Photon count and acid yield from the acid-free voxels of an EUV resist

The problem

A voxel is a small, fixed volume of resist. The acids generated by one EUV exposure are counted, before diffusion, in M = 1000000 equal voxels. These readings were made up for the exercise:

Mean acid count per voxel: μ = 24.004
Voxels without any acid: K = 506
Variance of the acid count: s² = 95.9

Find the mean number N of photons absorbed per voxel and the mean acid yield m per absorbed photon, with their standard errors. We infer both from μ and K, and keep s² as a check.

The model

We take the voxels to be independent and statistically identical, with no acid coming from photons absorbed elsewhere. The number n of photons absorbed in a voxel is Poisson distributed with mean N. Each photon produces a cluster of j acids there with probability pⱼ, independently of the other photons, so the acid generator is not depleted. The mean yield is m = Σ j pⱼ.

A voxel with n photons stays acid-free with probability p₀ⁿ. Summing over n gives the probability of an acid-free voxel:

P = Σₙ exp(−N) (N p₀)ⁿ/n! = exp[−N(1 − p₀)].   (1)

Since 1 − p₀ = p₁ + p₂ + … ≤ p₁ + 2p₂ + … = m,

P ≥ exp(−Nm).   (2)

The right side is the value for independent acids, meaning a Poisson count with the same mean Nm. Equality holds when no photon produces more than one acid.

Replacing p₀ in the sum by f(z) = Σ pⱼ zʲ gives the generating function of the acid count A, namely G(z) = exp[N(f(z) − 1)]. Its derivatives at z = 1 give the mean μ = Nm and the variance V = N Σ j² pⱼ.

Independent acids would give P = 3.8 × 10⁻¹¹, or 3.8 × 10⁻⁵ empty voxels expected in the whole sample. The data give P = K/M = 5.06 × 10⁻⁴, larger by a factor of 1.3 × 10⁷. Within the model, the acids must come in clusters.

Inverting the data

Now assume a Poisson yield, so that p₀ = exp(−m) and Σ j² pⱼ = m(1 + m). With L = −ln P,

μ = Nm,   L = N[1 − exp(−m)],   V = μ(1 + m).   (3)

Dividing L by μ eliminates N:

L/μ = [1 − exp(−m)]/m.   (4)

The right side equals the integral of exp(−mt) over t from 0 to 1, so it falls steadily from 1 to 0 as m grows. Equation (4) therefore has one positive solution whenever 0 < L < μ.

Here L = 7.589 and L/μ = 0.3162. Solving numerically gives m = 3.01, and then N = μ/m = 7.98.

How large must the yield be to leave this many voxels empty? The plot shows P = exp(−L) from (4) against m, with the mean acid count held at μ = 24.004, so that a larger yield means fewer photons. The curve starts from the independent-acid value 3.8 × 10⁻¹¹ as m approaches zero, rises steadily, and crosses the observed fraction K/M = 5.06 × 10⁻⁴ just once, at m = 3.01.

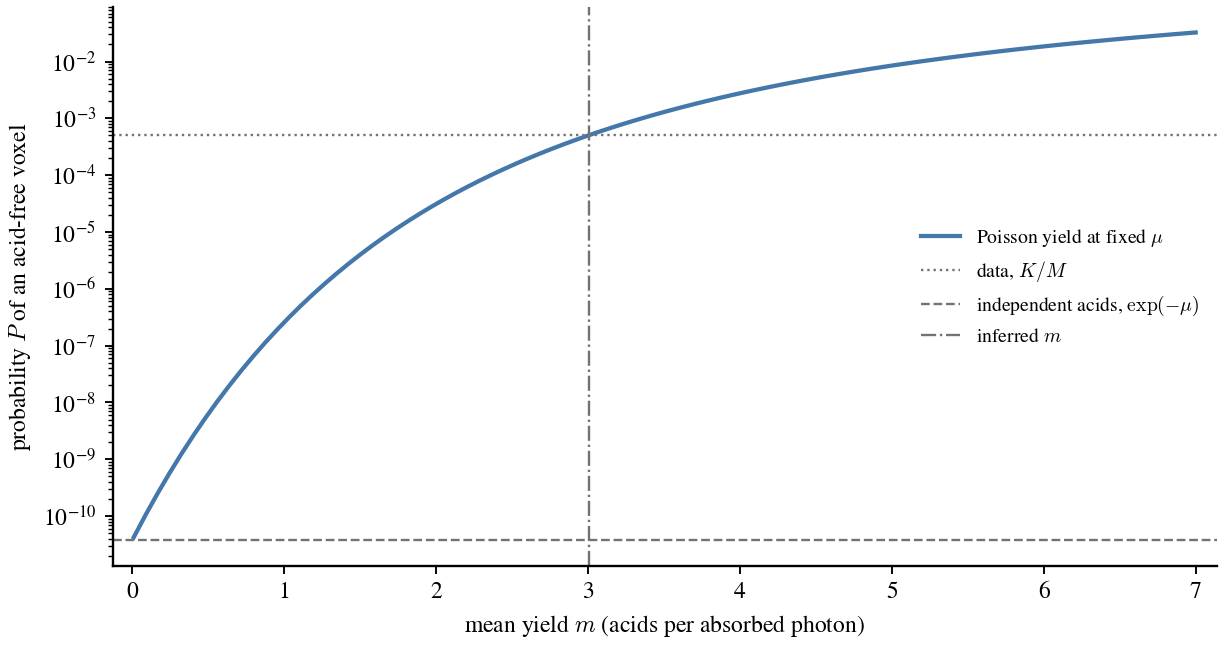

How errors carry through

We work to first order in the errors. Write the relative data errors as x = δμ/μ and y = δL/L = −δP/(PL). Logarithmic differentiation of (3) gives

x = δN/N + δm/m,
y = δN/N + g δm/m,

where g = m/[exp(m) − 1] lies between 0 and 1. Solving this pair,

δN/N = (y − gx)/(1 − g),
δm/m = (x − y)/(1 − g).   (5)

For small m, 1 − g approaches m/2, so the inversion becomes ill-conditioned as clustering disappears. Our data give g = 0.156. An error of +1% in μ alone then shifts m by +1.2% and N by −0.19%. The photon number is thus set mainly by the count of empty voxels.

Take sampling as the sole source of error. The sample mean has variance V/M, and the binomial fraction K/M has variance P(1 − P)/M. The two are correlated because they come from the same voxels. Let Z be 1 for an empty voxel and 0 otherwise. The product AZ vanishes in each voxel, so Cov(A, Z) = −μP, and the two sample averages have covariance −μP/M. Hence

Var x = (1 + m)/(Mμ),
Var y = (1 − P)/(MPL²),
Cov(x, y) = 1/(ML).   (6)

At the inferred values, the standard error of x is 0.041% and that of y is 0.59%. The relative standard error of P itself is 4.4%; taking the logarithm divides it by L.

Equation (5) now gives

Var(δN/N) = [Var y − 2g Cov(x, y) + g² Var x]/(1 − g)²,
Var(δm/m) = [Var y − 2 Cov(x, y) + Var x]/(1 − g)².

The result, with one standard error, is

N = 7.98 ± 0.06 photons per voxel,
m = 3.01 ± 0.02 acids per photon.

These agree with N = 8 and m = 3 within one standard error each.

Checking against the variance

Equation (3) predicts V = 96.2. By (5), its error is δV = (V + B)x − By, with B = μm/(1 − g), and (6) turns this into a standard error of 0.5. The unused reading s² = 95.9 lies within that distance of the prediction, consistent with the assumed Poisson yield.

Consequences for dose and yield

By (1), raising the yield at fixed N cannot push P below exp(−N) = 3.4 × 10⁻⁴, the probability that no photon is absorbed. Higher yield can therefore lower P by at most a factor of exp(Np₀) = 1.5.

If N is proportional to dose and the yield distribution stays fixed, L is proportional to dose too. Reaching a target probability P* = 1 × 10⁻⁹ then takes ln(1/P*)/L = 2.73 times the present dose, with the same relative standard error as L. The independent-acid value exp(−μ) is already below P*, so ignoring clustering would wrongly declare the target met.